# Pauli blocking in the heat-bath scan

**Problem.** Heat-bath selection keeps each double excitation $a$ of a determinant $i$, of coefficient $c_i$, for which $|H_{ai}c_i|>\varepsilon_1$. With $N$ electrons and $D_i$ doubles kept, the cost $O(N^2+D_i)$ assumes that the tabulated excitations above threshold lead into empty orbitals. Locate this assumption, derive the first correction, and evaluate it for Cr₂ with 28 correlated electrons.

**Premises.** The Hamiltonian is spin-free with one- and two-body terms. There are $m$ orthonormal spatial orbitals, with $n=N/2\ge2$ occupied and $u=m-n\ge2$ empty for each spin.

**1. Where the assumption enters**

By the Slater–Condon rules, the excitation $pq\to rs$ between spin orbitals has $|H_{ai}|=|\langle rs\|pq\rangle|$, independent of the spectators. One list per pair $pq$ therefore serves all determinants. It holds the pairs $rs$ disjoint from $pq$ with the same spin projection, sorted by decreasing modulus.

Each of the $\binom N2$ lists of occupied pairs is read until a modulus fails to exceed $\tau=\varepsilon_1/|c_i|$. This takes at most $\binom N2+K_i$ reads, where $K_i$ counts the entries above threshold. With occupations $x_k\in\{0,1\}$, and $\theta_{pq}^{rs}=1$ for such an entry and zero otherwise,

$$K_i=\sum_{p<q,\;r<s}\theta_{pq}^{rs}\,x_px_q,\qquad D_i=\sum_{p<q,\;r<s}\theta_{pq}^{rs}\,x_px_q(1-x_r)(1-x_s).$$

The assumption replaces $K_i$ by $D_i$. Without it, entries whose targets hold a spectator are read and discarded. The selected set is unchanged, but the cost rises.

**2. Dropping the assumption**

As a model, average with equal weight over all determinants with $n$ electrons of each spin, at fixed $\tau$. Suppose $p$ and $q$ are occupied.

For opposite spins, each target lies among $m-1$ orbitals, of which $u$ are empty. For equal spins, both targets lie among the same $m-2$ orbitals, of which $u$ are empty. The probabilities that both targets are empty are

$$P_{\rm o}=\frac{u^2}{(m-1)^2},\qquad P_{\rm s}=\frac{u(u-1)}{(m-2)(m-3)}.$$

Neither depends on the entry, so $\langle D\rangle=P\langle K\rangle$ within each spin class, whatever the integrals. For $\langle D\rangle>0$, let $f$ be the equal-spin share of $\langle D\rangle$. Then

$$\frac{\langle K\rangle}{\langle D\rangle}=(1-f)\left(1+\frac{n-1}{u}\right)^2+f\left(1+\frac{n-2}{u}\right)\left(1+\frac{n-2}{u-1}\right).$$

Expanding for large $u$ at fixed $N$ gives the first correction:

$$\boxed{\langle K\rangle=\langle D\rangle\left[1+\frac{N-2-2f}{u}+O(u^{-2})\right]}$$

**3. Size for Cr₂**

Take an assumed space of $m$ = 80 orbitals and zero spin projection, so that $n$ = 14 and $u$ = 66.

| Spin class | $P$ | First correction | Full excess $1/P-1$ |
|---|---|---|---|
| Opposite ($f=0$) | 0.698 | 0.394 | 0.433 |
| Equal ($f=1$) | 0.714 | 0.364 | 0.400 |

The ratio $\langle K\rangle/\langle D\rangle$ is linear in $f$, so these rows bracket it at every threshold. In this model the first correction adds 36.4–39.4% to the output-dependent part of the cost, and the full correction adds 40.0–43.3%.

The number of orbitals $m$ sets the size of the excess, plotted for both spin classes at fixed $N$ = 28, with the assumed $m$ = 80 marked. In small spaces the first correction falls well short of the full excess $1/P-1$, and discarded reads can outnumber the doubles kept. As $m$ grows, the full excess approaches the first correction from above and decays only as $1/u$.

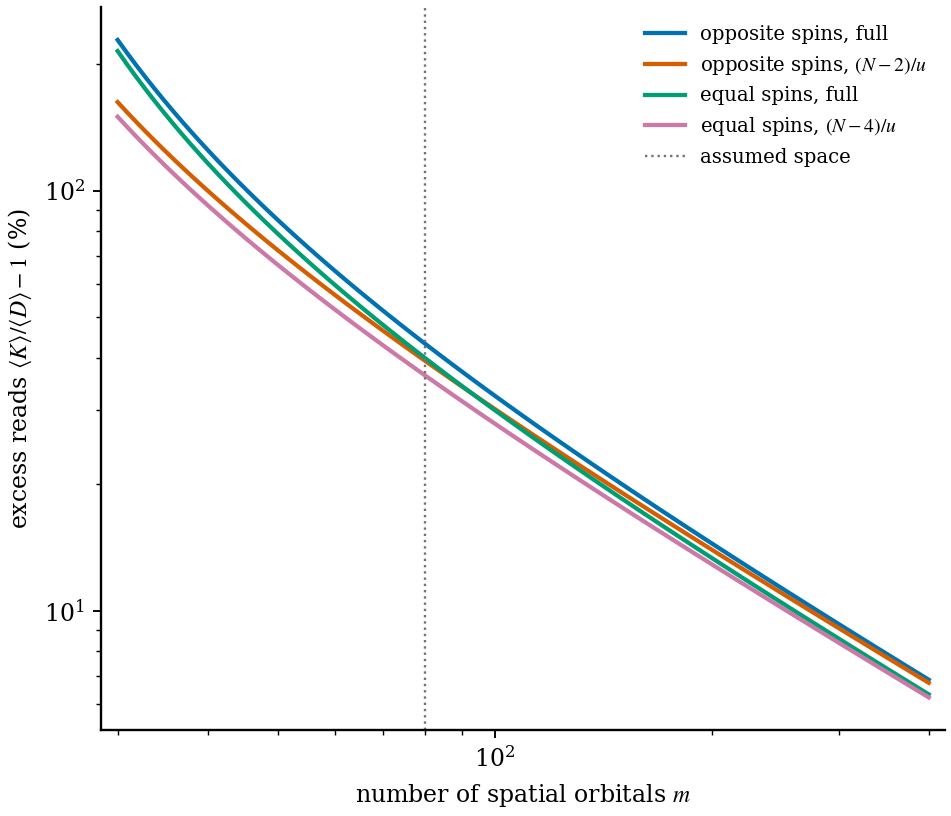

**4. A single determinant**

These percentages are ensemble averages. For an individual determinant, $K_i-D_i$ is bounded by the number of blocked entries in its $n^2$ opposite-spin and $n(n-1)$ equal-spin lists:

$$K_i-D_i\le n^2\left[(m-1)^2-u^2\right]+n(n-1)\left[\binom{m-2}{2}-\binom u2\right].$$

Here the bound is 525616 reads, against at most 378 reads that end a list. If $|c_i|<\varepsilon_1/\max|\langle rs\|pq\rangle|$, every $\theta_{pq}^{rs}$ vanishes and $K_i=D_i=0$: such a determinant generates no doubles, with or without the assumption.